# Covalent reduction of the ordered moment (Hubbard–Marshall)

Covalent bonding moves part of the spin of a transition-metal ion onto its ligands. In a type II rock-salt antiferromagnet each ligand receives equal and opposite spin from the metal ions on its two sides, so this part drops out of the magnetic Bragg amplitude. For an octahedral ion the remaining moment is the ionic moment times

$$
\begin{aligned}
R(d^8)&=1-3(f_\sigma+f_s),\\
R(d^3)&=1-4f_\pi,\\
R(d^5)&=1-\tfrac65\,(f_\sigma+2f_\pi+f_s).
\end{aligned}\tag{1}
$$

Here $f_\sigma$, $f_\pi$ and $f_s$ are the fractions of one unpaired spin that one metal ion places in a single ligand orbital: the $p$ orbital along the bond, one $p$ orbital across the bond, and the $s$ orbital. The metal–ligand overlap density and a ligand $s$–$p$ cross term add nothing further to (1), but they reshape the form factor.

Route A obtains these results from the spin density of molecular orbitals in real space. Route B obtains them from the energy of the whole crystal in a periodic probe field.

## Setting and conventions

**Lattice.** The cubic cell has edge $a$ and the bond length is $b=a/2$. Metal ions sit at $\mathbf L=b(n_1,n_2,n_3)$, with integers of even sum. The six ligands of an ion are at $\mathbf L+b\,\mathbf e_j$, where $\mathbf e_1,\mathbf e_2,\mathbf e_3$ point along $+x,+y,+z$ and $\mathbf e_4,\mathbf e_5,\mathbf e_6$ along $-x,-y,-z$.

**Magnetic order.** We take one domain of collinear type II order, in which the spin at $\mathbf L$ has the sign

$$\tau_{\mathbf L}=(-1)^{(n_1+n_2+n_3)/2}.$$

Two metal ions on opposite sides of a ligand differ by 2 in one $n_i$, so their spins are opposite. The magnetic reflections are the vectors with $e^{i\mathbf Q\cdot\mathbf L}=\tau_{\mathbf L}$. They are $\mathbf Q=(2\pi/a)(h_1,h_2,h_3)$, with indices equal to $(\tfrac12,\tfrac12,\tfrac12)$ plus three integers that are all even or all odd. Each $h_i$ is therefore half an odd integer.

**Amplitude.** The state is a single determinant with spin density $m(\mathbf r)=n_\uparrow-n_\downarrow$. There is no orbital moment and $g=2$, so an unpaired electron carries $1\,\mu_B$. For a periodic crystal of $N_M$ metal ions, with the origin on an up-spin ion, define

$$A(\mathbf Q)=\frac1{N_M}\int m(\mathbf r)\,e^{i\mathbf Q\cdot\mathbf r}\,d^3r. \tag{2}$$

The density is even about a metal site, so $A$ is real. In kinematic theory the magnetic intensity for unpolarised neutrons is proportional to $A^2$ times the squared sine of the angle between $\mathbf Q$ and the spin axis.

**Orbitals.** The basis consists of five $d$ orbitals on each metal and one $s$ and three $p$ orbitals on each ligand. They are real, and orthonormal on each atom. A product of orbitals on different atoms is set to zero unless the atoms are a metal and one of its six ligands. On ligand $j$, $s_j$ is the $s$ orbital and $p_j$ is the $p$ orbital whose positive lobe points at the metal under consideration.

The index $m$ runs over the $n$ singly occupied $d$ orbitals. The index $\nu$ labels the bonding channels: $\sigma$ and $s$ for an $e_g$ orbital, and $\pi$ for a $t_{2g}$ orbital.

| Ion | $t_{2g}$ | $e_g$ | $n$ |
|---|---|---|---|
| $d^8$ | full | half full | 2 |
| $d^3$ | half full | empty | 3 |
| $d^5$, high spin | half full | half full | 5 |

## Route A: spin density of the antibonding orbitals

### A1. Orbitals of one octahedron

The normalised ligand combinations with the symmetry of the two $e_g$ orbitals are

$$\chi_{z^2,\sigma}=\frac{2p_3+2p_6-p_1-p_2-p_4-p_5}{\sqrt{12}},\qquad \chi_{x^2-y^2,\sigma}=\frac{p_1+p_4-p_2-p_5}{2}.$$

Replacing each $p_j$ by $s_j$ gives the combinations $\chi_{ms}$. Write $p_j^x$ for the orbital on ligand $j$ that points along $+x$, and likewise for $y$ and $z$. The partner of $d_{xy}$ is then

$$\chi_{xy,\pi}=\tfrac12\,(p_1^y-p_4^y+p_2^x-p_5^x),$$

and those of $d_{yz}$ and $d_{zx}$ follow by cyclic permutation.

The unpaired electrons occupy the antibonding orbitals

$$\psi_m=N_m\Big(d_m-\sum_\nu\lambda_\nu\chi_{m\nu}\Big),\qquad N_m^{-2}=1-2\sum_\nu\lambda_\nu S_\nu+\sum_\nu\lambda_\nu^2, \tag{3}$$

with mixing coefficients $\lambda_\nu\ge0$ and group overlaps $S_\nu=\langle d_m|\chi_{m\nu}\rangle$. The normalisation contains no $\lambda_\sigma\lambda_s$ term because $s_j$ and $p_j$ are orthogonal. We write $N_e$ and $N_t$ for $N_m$ in the two subshells.

Every other occupied orbital is taken to hold two electrons with the same spatial function. These pairs carry no spin density, so the octahedron has the spin density $\sum_m\psi_m^2$. For the crystal we superpose the octahedra:

$$m(\mathbf r)=\sum_{\mathbf L}\tau_{\mathbf L}\sum_m\psi_m^2(\mathbf r-\mathbf L).$$

### A2. Spin on one ligand

Squaring (3) gives a metal term, an overlap term and a ligand term:

$$\psi_m^2=N_m^2\Big[d_m^2-2d_m\sum_\nu\lambda_\nu\chi_{m\nu}+\Big(\sum_\nu\lambda_\nu\chi_{m\nu}\Big)^2\Big].$$

Sum the ligand term over a half-full subshell. In the two $e_g$ combinations, an orbital on the $z$ axis has total weight $\tfrac4{12}=\tfrac13$. An orbital on the $x$ or $y$ axis has weight $\tfrac1{12}+\tfrac14=\tfrac13$ as well. Each of the twelve transverse $p$ orbitals occurs in one $t_{2g}$ combination, with weight $\tfrac14$. The fractions in (1) are therefore

$$f_\sigma=\tfrac13N_e^2\lambda_\sigma^2,\qquad f_s=\tfrac13N_e^2\lambda_s^2,\qquad f_\pi=\tfrac14N_t^2\lambda_\pi^2. \tag{4}$$

The density that one metal ion puts on ligand $j$ is

$$\rho_j=f_\sigma p_j^2+f_s s_j^2+f_\pi\,(p_{j\perp}^2+p_{j\perp'}^2)+2\sqrt{f_\sigma f_s}\;p_js_j, \tag{5}$$

where $p_{j\perp}$ and $p_{j\perp'}$ are the two transverse orbitals. Terms belonging to a full or empty subshell are absent.

### A3. Cancellation across the ligand

The metal ion on the far side contributes (5) with two changes. Its spin is opposite, which reverses the whole expression. Its bond orbital is $-p_j$, which reverses the last term once more.

The squared terms therefore cancel point by point, while the cross terms add to $4\sqrt{f_\sigma f_s}\,p_js_j$. This remainder is odd about the ligand and integrates to zero. The same holds for each of the three bond axes through the ligand, so the ligand has no net spin.

Removing the terms that cancel leaves $m(\mathbf r)=\sum_{\mathbf L}\tau_{\mathbf L}\,\rho_{\rm eff}(\mathbf r-\mathbf L)$, with

$$\rho_{\rm eff}=\sum_mN_m^2\Big[d_m^2-2\sum_\nu\lambda_\nu d_m\chi_{m\nu}+2\lambda_\sigma\lambda_s\chi_{m\sigma}\chi_{ms}\Big]. \tag{6}$$

The last term belongs to the $e_g$ orbitals.

### A4. Amplitude and moment

At a magnetic reflection $\tau_{\mathbf L}e^{i\mathbf Q\cdot\mathbf L}=1$, so $A$ is the Fourier transform of $\rho_{\rm eff}$. Let $F_m(\mathbf Q)$, $S_{m\nu}(\mathbf Q)$ and $X_m(\mathbf Q)$ be the transforms of $d_m^2$, $d_m\chi_{m\nu}$ and $\chi_{m\sigma}\chi_{ms}$. At $\mathbf Q=0$ they equal $1$, $S_\nu$ and $0$.

The normalisation in (3) gives the identity

$$R_m\equiv N_m^2\Big(1-2\sum_\nu\lambda_\nu S_\nu\Big)=1-N_m^2\sum_\nu\lambda_\nu^2 .$$

Adding and subtracting $2N_m^2\sum_\nu\lambda_\nu S_\nu F_m$ in the transform of (6) then yields

$$A(\mathbf Q)=\sum_m\Big\{R_mF_m+2N_m^2\sum_\nu\lambda_\nu\big[S_\nu F_m-S_{m\nu}(\mathbf Q)\big]+2N_m^2\lambda_\sigma\lambda_sX_m\Big\}. \tag{7}$$

We define the moment per ion as the value of (7) continued to $\mathbf Q=0$, and write it as $nR\,\mu_B$. This convention counts the overlap spin with the metal. The form factor is $A(\mathbf Q)/nR$.

The second and third terms of (7) vanish at $\mathbf Q=0$, so they affect the shape of the form factor, and $R$ is the mean of the $R_m$. By (4), $R_m=1-3(f_\sigma+f_s)$ for an $e_g$ orbital and $R_m=1-4f_\pi$ for a $t_{2g}$ orbital. These are the $d^8$ and $d^3$ results. For $d^5$,

$$R=\frac{2\,[1-3(f_\sigma+f_s)]+3\,[1-4f_\pi]}{5}=1-\tfrac65\,(f_\sigma+2f_\pi+f_s),$$

which completes (1).

## Route B: energy of the crystal in a probe field

### B1. Hamiltonian and bond counting

Each spin direction has a one-electron Hamiltonian matrix $\mathsf H$ for the whole crystal, and both share the overlap matrix $\mathsf O$. The ligand orbitals $\phi_\ell$ have levels $\varepsilon_\nu$ that are the same on every ligand and for both spins.

Each singly occupied $d$ orbital has a filled majority-spin level and an empty minority-spin level $\varepsilon_m$. A gap separates all empty levels from all filled ones. A $d$ orbital that is empty for both spins has the same level for both.

Each bond is taken to be axially symmetric, with $z'$ pointing from metal to ligand. A ligand orbital $\phi_\ell$ then couples to one normalised $d$ function $d_\ell$. This partner is $3z'^2-r^2$ for $p_j$ and $s_j$, and $x'z'$ for a transverse orbital along $x'$. With $u_{m\ell}=\langle d_m|d_\ell\rangle$,

$$\mathsf H_{m\ell}=u_{m\ell}\,t_\nu,\qquad \mathsf O_{m\ell}=u_{m\ell}\,o_\nu,$$

where $t_\nu$ and $o_\nu$ are the hopping and overlap of a single bond. All metal–ligand matrix elements count as first order, and we work to second order.

The operator $\sum_\ell|d_\ell\rangle\langle d_\ell|$, summed over one channel of an octahedron, has cubic symmetry. By Schur's lemma it is a multiple of the identity within $e_g$ and within $t_{2g}$, and its trace is the number of terms. The six $\sigma$ partners lie in the two-dimensional $e_g$ space, as do the six $s$ partners. The twelve $\pi$ partners lie in the three-dimensional $t_{2g}$ space. Hence, within the subshell that belongs to channel $\nu$,

$$\sum_{\ell\in\nu}u_{m\ell}u_{m'\ell}=z_\nu\,\delta_{mm'},\qquad z_\sigma=z_s=\frac62=3,\qquad z_\pi=\frac{12}3=4. \tag{8}$$

### B2. The amplitude as an energy derivative

Add the potential $+\eta\,v(\mathbf r)$ for up spins and $-\eta\,v(\mathbf r)$ for down spins, where $v=\cos\mathbf Q\cdot\mathbf r$ and $\mathbf Q$ is a magnetic reflection. Let $\mathsf V$ be the matrix of $v$, and hold the rest of the Hamiltonian fixed. If $E$ is the sum of the occupied eigenvalues, the Hellmann–Feynman theorem and (2) give

$$\frac{dE}{d\eta}\bigg|_{\eta=0}=\int m\,v\,d^3r=N_MA(\mathbf Q).$$

For either spin, the sum of all eigenvalues is ${\rm Tr}\,[\mathsf O^{-1}(\mathsf H\pm\eta\mathsf V)]$. Its derivative is $\pm{\rm Tr}\,(\mathsf O^{-1}\mathsf V)$, which cancels between the spins. The derivative of $E$ is therefore minus the derivative of the sum of the empty eigenvalues. Levels that are empty for both spins cancel in the same way, which leaves the $n$ minority-spin levels of each ion.

On an up-spin ion these levels feel $-\eta v$, so the two minus signs cancel. On a down-spin ion they feel $+\eta v$, but $v(\mathbf L+\mathbf r)=\tau_{\mathbf L}v(\mathbf r)$ supplies another minus sign. Every ion thus contributes the same amount. It follows that $A$ is the derivative of the summed empty levels of the ion at the origin under the potential $+\eta v$.

### B3. Second-order levels

Eliminate the ligand amplitudes from $(\mathsf H-\varepsilon\mathsf O)\,\mathbf x=0$. To second order this leaves an effective Hamiltonian for the $d$ orbitals, with diagonal elements

$$\tilde\varepsilon_m=\varepsilon_m+\mathbf g_m^{\mathsf T}\,(\varepsilon_m-\mathsf H_{\rm lig})^{-1}\,\mathbf g_m,\qquad g_{m\ell}=\mathsf H_{m\ell}-\varepsilon_m\mathsf O_{m\ell}, \tag{9}$$

where $\mathsf H_{\rm lig}$ is the ligand block.

The sum of the empty eigenvalues is the trace over the empty orbitals, so couplings between empty orbitals of different ions do not enter it. Couplings between empty and filled $d$ orbitals are of second order and shift the levels at fourth order. Elements of $\mathsf V$ between different $d$ orbitals of one ion enter the derivative multiplied by the off-diagonal sums in (8), which vanish. It is therefore enough to differentiate (9).

The probe adds $\eta V_{mm}$ to $\varepsilon_m$, $\eta V_{m\ell}$ to $\mathsf H_{m\ell}$, and $\eta V_{\ell\ell'}$ to the ligand block. Define

$$\gamma_\nu=\frac{\varepsilon_mo_\nu-t_\nu}{\varepsilon_m-\varepsilon_\nu},\qquad c_{m\ell}=u_{m\ell}\,\gamma_\nu .$$

At $\eta=0$ the vector $(\varepsilon_m-\mathsf H_{\rm lig})^{-1}\mathbf g_m$ has components $-c_{m\ell}$. With the rule $d(\mathsf M^{-1})=-\mathsf M^{-1}(d\mathsf M)\mathsf M^{-1}$ we obtain

$$\frac{d\tilde\varepsilon_m}{d\eta}=V_{mm}\Big(1-\sum_\ell c_{m\ell}^2\Big)+2\sum_\ell c_{m\ell}\big(\mathsf O_{m\ell}V_{mm}-V_{m\ell}\big)+\sum_{\ell\ell'}c_{m\ell}c_{m\ell'}V_{\ell\ell'}. \tag{10}$$

The coefficient of $V_{\ell\ell}$, summed over $m$, is the spin that this ion places in $\phi_\ell$. The partner $d_\ell$ is normalised and lies within one subshell, so $\sum_mu_{m\ell}^2=1$ when that subshell is half full. Thus

$$f_\nu=\gamma_\nu^2 .$$

### B4. Extinction of the ligand term

Put $\mathbf r=b\,\mathbf e_j+\mathbf r'$ on ligand $j$. Since $\phi_\ell^2$ is even in $\mathbf r'$,

$$V_{\ell\ell}=\cos(b\,\mathbf Q\cdot\mathbf e_j)\int\phi_\ell^2\,\cos(\mathbf Q\cdot\mathbf r')\,d^3r'.$$

The phase $b\,\mathbf Q\cdot\mathbf e_j$ equals $\pm\pi h_i$, and $h_i$ is half an odd integer. Every $V_{\ell\ell}$ therefore vanishes at every magnetic reflection.

Off-diagonal ligand elements connect orbitals of the same ligand and carry the weight $\sum_mu_{m\ell}u_{m\ell'}$. This weight is 1 for $p_j$ and $s_j$, which share a partner, and 0 for the other pairs, whose partners are orthogonal. The product $p_js_j$ is odd in $\mathbf r'$, so its element contains $\sin\pi h_i=\pm1$ and survives.

Now sum (10) over $m$, using (8) and $V_{mm}=F_m$, the transform of $d_m^2$:

$$A(\mathbf Q)=\sum_m\Big[\Big(1-\sum_\nu z_\nu f_\nu\Big)F_m+2\sum_\ell c_{m\ell}\big(\mathsf O_{m\ell}F_m-V_{m\ell}\big)\Big]+2\gamma_\sigma\gamma_s\sum_jV_{p_js_j}. \tag{11}$$

The last term is present when $e_g$ is half full.

Continue (11) to $\mathbf Q=0$, where $F_m\to1$, $V_{m\ell}\to\mathsf O_{m\ell}$ and $V_{p_js_j}\to0$. A half-full $e_g$ shell then loses $6(f_\sigma+f_s)$ of its two spins, and a half-full $t_{2g}$ shell loses $12f_\pi$ of its three. Dividing the total loss by $n=2$, $3$ or $5$ gives (1).

## Agreement of the routes

The quantities of the two routes are related by

$$\chi_{m\nu}=\frac1{\sqrt{z_\nu}}\sum_{\ell\in\nu}u_{m\ell}\,\phi_\ell,\qquad \lambda_\nu=\sqrt{z_\nu}\,\gamma_\nu,\qquad S_\nu=\sqrt{z_\nu}\,o_\nu .$$

In (4) and (7), with $R_m$ written as $1-N_m^2\sum_\nu\lambda_\nu^2$, the factor $N_m^2$ multiplies terms that are already of second order. Setting it to 1 there turns (4) into $f_\nu=\gamma_\nu^2$ and (7) into (11). The routes thus agree to second order in both the moment and the form factor.

## A model of Ni²⁺ in NiO

NiO has the rock-salt structure, type II order below its Néel temperature, and $a$ = 4.171 Å (compiled value, listed by Liu 2019). Ni²⁺ is $d^8$, so $n=2$.

We use Gaussian model orbitals. For the bond along $z$,

$$d=C_d\,(2z^2-x^2-y^2)\,e^{-\alpha r^2},\qquad s=C_s\,e^{-\beta|\mathbf r-b\hat{\mathbf z}|^2},\qquad p=2\sqrt\beta\,(b-z)\,s,$$

with $C_d=(2\alpha/\sqrt3)(2\alpha/\pi)^{3/4}$ and $C_s=(2\beta/\pi)^{3/4}$. The assumed parameters are $\alpha$ = 6 Å⁻², $\beta$ = 1 Å⁻², $\lambda_\sigma$ = 0.3 and $\lambda_s$ = 0.1. The overlaps, moments and amplitudes below are those of this model.

Consider the reflections $(h,h,h)$, for which $\mathbf Q=\kappa(1,1,1)$ with $\kappa=2\pi h/a$. Each orbital product is a polynomial times one Gaussian, and $e^{i\mathbf Q\cdot\mathbf r}$ shifts the centre of that Gaussian by an imaginary amount. The transforms are then Gaussian moments. Define

$$\mu=\alpha+\beta,\qquad P=\frac{\beta b}{\mu},\qquad w=P+\frac{i\kappa}{2\mu},\qquad D=2P\Big(P+\frac{i\kappa}{\mu}\Big),$$

$$G=C_dC_s\Big(\frac\pi\mu\Big)^{3/2}\exp\Big(-\frac{\alpha\beta b^2}{\mu}-\frac{3\kappa^2}{4\mu}+i\kappa P\Big).$$

The transforms of the products $d\,s$ and $d\,p$ are

$$T_s=GD,\qquad T_\sigma=2\sqrt\beta\;G\,\Big[D(b-w)-\frac{2w}{\mu}\Big].$$

The three positive bond directions give $T_\nu$ and the three negative ones give its complex conjugate. Averaged over the two $e_g$ orbitals, the functions in (7) are $S_\nu(\mathbf Q)=\sqrt3\,{\rm Re}\,T_\nu$ and

$$F=\Big(1-\frac{\kappa^2}{2\alpha}\Big)e^{-3\kappa^2/8\alpha},\qquad X=\frac{\kappa}{2\sqrt\beta}\,\sin(\kappa b)\,e^{-3\kappa^2/8\beta}.$$

At $\kappa=0$ the overlaps are $S_\sigma$ = 0.0784 and $S_s$ = 0.0300, so $N_e^2$ = 0.955. Equation (4) gives $f_\sigma$ = 0.0287 and $f_s$ = 0.00318. Hence $R$ = 0.904, and the moment is 1.81 $\mu_B$ in place of $2\,\mu_B$. The second-order form of Route B, with $\gamma_\nu=\lambda_\nu/\sqrt3$, gives $R$ = 0.900.

Write (7) as $A/2=RF+W+Z$, with the overlap term $W=2N_e^2\sum_\nu\lambda_\nu[S_\nu F-S_\nu(\mathbf Q)]$ and the $s$–$p$ term $Z=2N_e^2\lambda_\sigma\lambda_sX$.

| $h$ | $Q$ (Å⁻¹) | $F$ | $RF$ | $W$ | $Z$ | $A/2$ |
|---|---|---|---|---|---|---|
| 0 (continued) | 0 | 1 | 0.9045 | 0 | 0 | 0.9045 |
| 1/2 | 1.30 | 0.9195 | 0.8317 | 0.0036 | 0.0174 | 0.8527 |
| 3/2 | 3.91 | 0.4176 | 0.3777 | 0.0165 | -0.0095 | 0.3847 |
| 5/2 | 6.52 | -0.0750 | -0.0678 | 0.0090 | 0.0005 | -0.0583 |

The overlap term is positive at all three reflections, while the $s$–$p$ term follows the sign of $\sin\pi h$. Without covalency $A/2$ would equal $F$. At $(\tfrac12,\tfrac12,\tfrac12)$ the amplitude is 0.927 times this ionic value, and the intensity is 0.860 times the ionic intensity.

The amplitude ratio is larger than $R$ because $W$ and $Z$ are both positive there. Reading it as $R$ would give $f_\sigma+f_s$ = 0.0242, whereas the model has 0.0318. The two shape terms must therefore be subtracted before (1) is applied to an amplitude.

The covalent change of the amplitude per spin, $A/2-F$, is plotted along $(h,h,h)$ together with its parts $(R-1)F$, $W$ and $Z$, for the model orbitals with $\lambda_\sigma$ = 0.3 and $\lambda_s$ = 0.1. The points mark the magnetic reflections, and the curves continue (7) to other values of $h$. The two shape terms vanish at $h=0$, but at $h=\tfrac12$ they already offset 24% of the moment reduction $(R-1)F$.

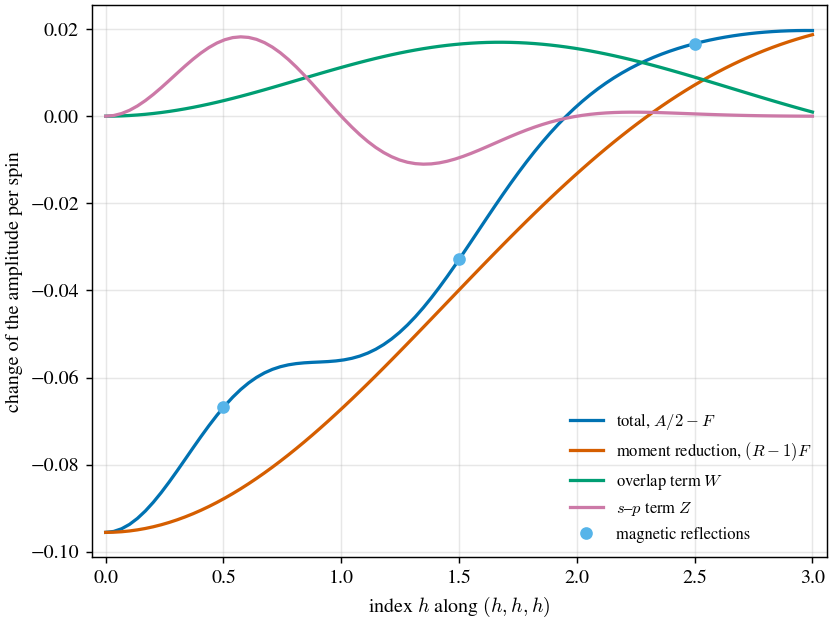

## What each route assumes

Both routes assume a fully ordered collinear determinant, a pure spin moment, regular octahedra, and subshells that are full, half full or empty. Both use the same $d$, $s$, $p$ basis and the same rule for dropping orbital products. Both define the moment by continuing the surviving terms to $\mathbf Q=0$.

| Point | Route A | Route B |
|---|---|---|
| Starting object | Orbitals of one octahedron | Eigenvalue sum of the periodic crystal |
| Covalency input | Free coefficients $\lambda_\nu$ | Levels, and hoppings and overlaps of axial bonds |
| Size of the mixing | Any, given the superposition premise | Second order, with a gap between filled and empty levels |
| Neighbouring ions | Densities are added, and overlaps between $\psi_m$ of different ions are ignored | Couplings are present and drop out at second order |
| Orbitals without an unpaired electron | Same spatial function for both spins | Orbitals empty for both spins have equal levels for both |
| Ligand levels | Do not appear | Equal on all ligands and for both spins |
| Source of the cancellation | Opposite $\tau_{\mathbf L}$ across each ligand | $\cos\pi h_i=0$ at each magnetic reflection |

The superposition of octahedra is a premise of Route A. Route B does not use it, so their agreement establishes it to second order for the Hamiltonian of B1.

The premise on empty orbitals matters for $d^3$. If the empty $e_g$ levels depend on spin, their two contributions of the form (10) have opposite signs but different $\gamma_\nu$. Then $R(d^3)$ gains the term $2\sum_{\nu=\sigma,s}(\gamma_{\nu,\rm maj}^2-\gamma_{\nu,\rm min}^2)$, where the labels refer to the majority and minority spin of the ion.

The cancellation in both routes rests on opposite spins across every ligand. If all spins are parallel, the squared terms in (5) add. The density per ion then remains $\sum_m\psi_m^2$, whose integral is $n$, and the moment at $\mathbf Q=0$ is not reduced.